# When a strained metal breaks the surface-potential check: the zero-pressure assumption in stabilised jellium

A metal electrode in a chip stack can be held at a density other than its relaxed one. In the stabilised-jellium model, this adds a term to the generalised Budd–Vannimenus theorem, which links the electrostatic potential at a metal surface to bulk quantities. The term is the pressure divided by the electron density, and the bulk modulus sets its size.

## Model and conventions

Formulas are in Hartree atomic units. The metal fills $x<0$ with a uniform positive background of density $n$, and vacuum fills $x>0$. The electron density $n(x)$ tends to $n$ deep inside. The symbol $\phi(x)$ denotes the electrostatic **potential energy of an electron**, so

$$\phi''(x)=-4\pi\,[\,n(x)-n\,\theta(-x)\,].$$

The density parameter $r_s$ is defined by $n=3/(4\pi r_s^3)$, and $k_F=(3\pi^2 n)^{1/3}$. Each ion has valence $Z$ and an empty-core pseudopotential: $-Z/r$ outside the core radius $r_c$, zero inside. The bulk energy per electron is

$$\varepsilon(n)=\varepsilon_J(n)+2\pi n r_c^2-\frac{9Z^{2/3}}{10\,r_s},$$

where $\varepsilon_J$ is the energy of plain jellium. The second term is the core repulsion, and the third is the electrostatic energy of point ions in neutral Wigner–Seitz spheres.

Stabilised jellium replaces the difference between the ionic potential and the background potential by its average $C$ over one sphere. With sphere radius $R=Z^{1/3}r_s$, the difference outside the core is

$$-\frac{Z}{r}+Z\left(\frac{3}{2R}-\frac{r^2}{2R^3}\right),$$

and inside the core the term $-Z/r$ is absent. Averaging gives

$$C(n)\equiv\langle\delta v\rangle_{WS}=2\pi n r_c^2-\frac{3Z^{2/3}}{10\,r_s}.$$

The electrons therefore feel the extra potential $C\,\theta(-x)$.

## Step 1: force balance, with no assumption about pressure

Treat the electrons by Kohn–Sham theory with local-density exchange and correlation. The effective potential is $v_{\rm eff}=\phi+C\theta(-x)+v_{xc}$. In the stationary state, the force it exerts must balance the bulk kinetic pressure $P_{\rm kin}$:

$$\int n(x)\,v_{\rm eff}'(x)\,dx=P_{\rm kin}.$$

Since $v_{xc}=d(n\varepsilon_{xc})/dn$, its part of the integral is $-n^2\,d\varepsilon_{xc}/dn$. Moving this to the right completes the jellium pressure:

$$\int n(x)\,\phi'(x)\,dx-C\,n(0)=n^2\frac{d\varepsilon_J}{dn}.$$

Now insert Poisson's equation in the first integral. The part containing $\phi'\phi''$ integrates to zero, because the field vanishes at both ends. The background part gives $n[\phi(0)-\phi(-\infty)]$. With the edge ratio $\nu=n(0)/n$,

$$\phi(0)-\phi(-\infty)=n\frac{d\varepsilon_J}{dn}+C\nu. \tag{1}$$

## Step 2: where zero pressure enters

The bulk pressure is $P=n^2\,d\varepsilon/dn$. Because $1/r_s$ varies as $n^{1/3}$, differentiating the bulk energy gives

$$\frac{P}{n}=n\frac{d\varepsilon_J}{dn}+C(n). \tag{2}$$

If the metal is relaxed at density $n_0$, then $P=0$ and $C=-n_0\,d\varepsilon_J/dn_0$. At a given $n_0$, this value does not depend on $Z$, since $r_c$ has been adjusted to give zero pressure. Equation (1) becomes the familiar theorem:

$$\phi(0)-\phi(-\infty)=C\,[\nu-1]\qquad(P=0).$$

The assumption enters at this replacement and not in the force balance.

## Step 3: drop the assumption

Let external forces on the ions hold the metal at a uniform, isotropically changed density $n=n_0(1+u)$. Positive $u$ means compression. The core radius keeps its relaxed value. Eliminating $d\varepsilon_J/dn$ between (1) and (2) gives

$$\phi(0)-\phi(-\infty)=C(n)\,[\nu-1]+\frac{P}{n}. \tag{3}$$

Here $C(n)$ and $\nu$ belong to the strained metal. To first order in $u$, the pressure is $P=Bu$, where $B=n\,dP/dn$ is taken at $n_0$. The first correction is therefore

$$\boxed{\;\Delta=\frac{B}{n_0}\,u\;}$$

Differentiating the bulk energy twice yields

$$\frac{B}{n_0}=n_0^2\,\frac{d^2\varepsilon_J}{dn_0^2}+\frac{Z^{2/3}}{5\,r_s}.$$

The core term is linear in $n$ and drops out of the second derivative. The valence, absent from the relaxed value of $C$ at given $n_0$, returns through the bulk modulus.

**A bookkeeping trap.** Suppose a program sets the step to $-n\,d\varepsilon_J/dn$ in the theorem, even for the strained metal. By (1) and (2), the term missing from its prediction is then $\nu P/n$ instead of $P/n$. Check which definition of $C$ is used before adding a correction.

## Step 4: size for a divalent metal

Take a model metal with the valence of Mg, $Z=$ 2, and an assumed $r_s=$ 2.7 bohr. For jellium use

$$\varepsilon_J=\frac{3k_F^2}{10}-\frac{3k_F}{4\pi}-\frac{a_w}{r_s+b_w},$$

with assumed correlation constants $a_w=$ 0.44 hartree bohr and $b_w=$ 7.8 bohr. Then

$$n\frac{d\varepsilon_J}{dn}=\frac{k_F^2}{5}-\frac{k_F}{4\pi}-\frac{a_w r_s}{3(r_s+b_w)^2}.$$

The zero-pressure condition fixes the core radius, and the second derivative fixes the bulk modulus:

| Relaxed model metal | Value |
|---|---|
| Step $C$ | −1.11 eV |
| Core radius $r_c$ | 1.33 bohr |
| $B/n_0$ | 3.42 eV |
| Part of $B/n_0$ from $Z^{2/3}/(5r_s)$ | 3.20 eV |
| Bulk modulus $B$ | 44.9 GPa |

Now compress the metal by $u=$ 0.01. The linear correction is

$$\Delta=\frac{B}{n_0}u,$$

which equals 34.2 meV. The full $P/n$, evaluated from (2) at the strained density, is 34.3 meV.

For comparison, assume an edge ratio $\nu=$ 0.6. The term $C(n)[\nu-1]$ is then 437 meV. The correction is 0.078 times this term and has the same sign. Under an expansion of equal size, the linear correction changes sign.

Equation (3) is compared with the zero-pressure theorem, evaluated with either definition of the step, for the same model metal with $r_c$ at its relaxed value and $\nu$ held at 0.6. The three curves meet at $u=0$. Under compression the result of equation (3) rises while $C(n)[\nu-1]$ falls, and setting the step to $-n\,d\varepsilon_J/dn$ narrows the gap but does not close it.

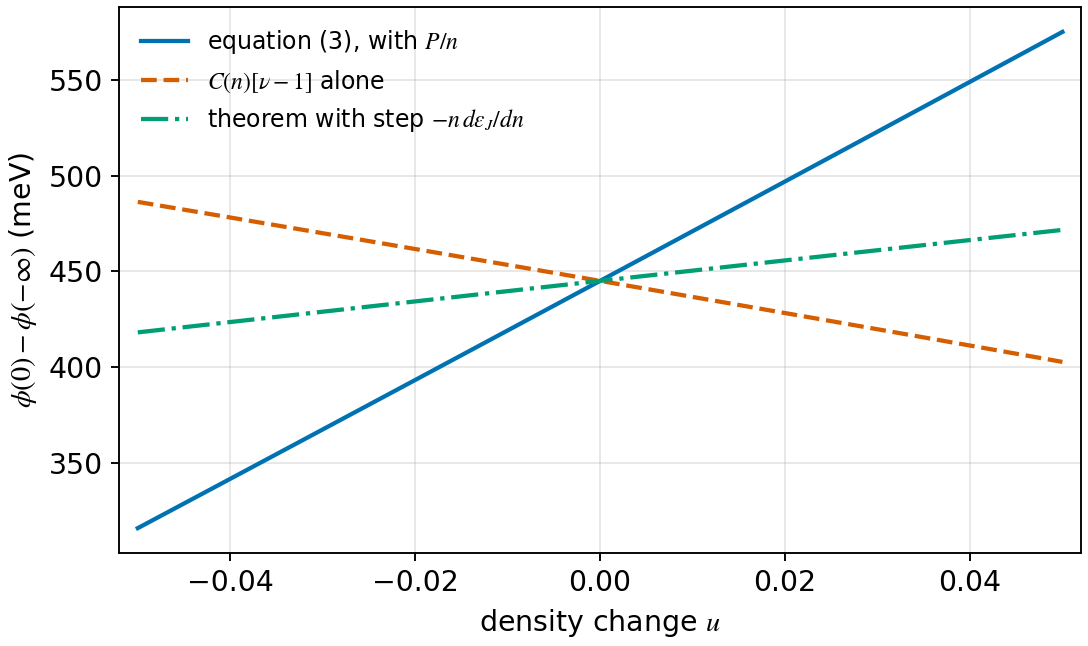

## Using the result as a solver check

Suppose a surface solver returns $\phi(x)$ and $n(x)$ for this compressed model metal. A test against $C(n)[\nu-1]$ alone would report a mismatch of about 34 meV even for a correct solution. Adding $P/n$ removes it.

If the check is to tolerate a mismatch of 10 meV, the linear formula allows the zero-pressure form for

$$|u|<\frac{n_0}{B}\times\text{tolerance},$$

which is a density change of 0.0029 as a fraction of $n_0$.

The correction $\Delta$ is the error of the zero-pressure formula at the strained density. It is not the whole strain-induced change of $\phi(0)-\phi(-\infty)$, because $C(n)$ and $\nu$ can change as well. Equation (3) holds for a flat surface, a constant step $C$ inside the metal, local-density exchange and correlation, and isotropic strain with clamped ions. The boxed form adds the premise of small $u$.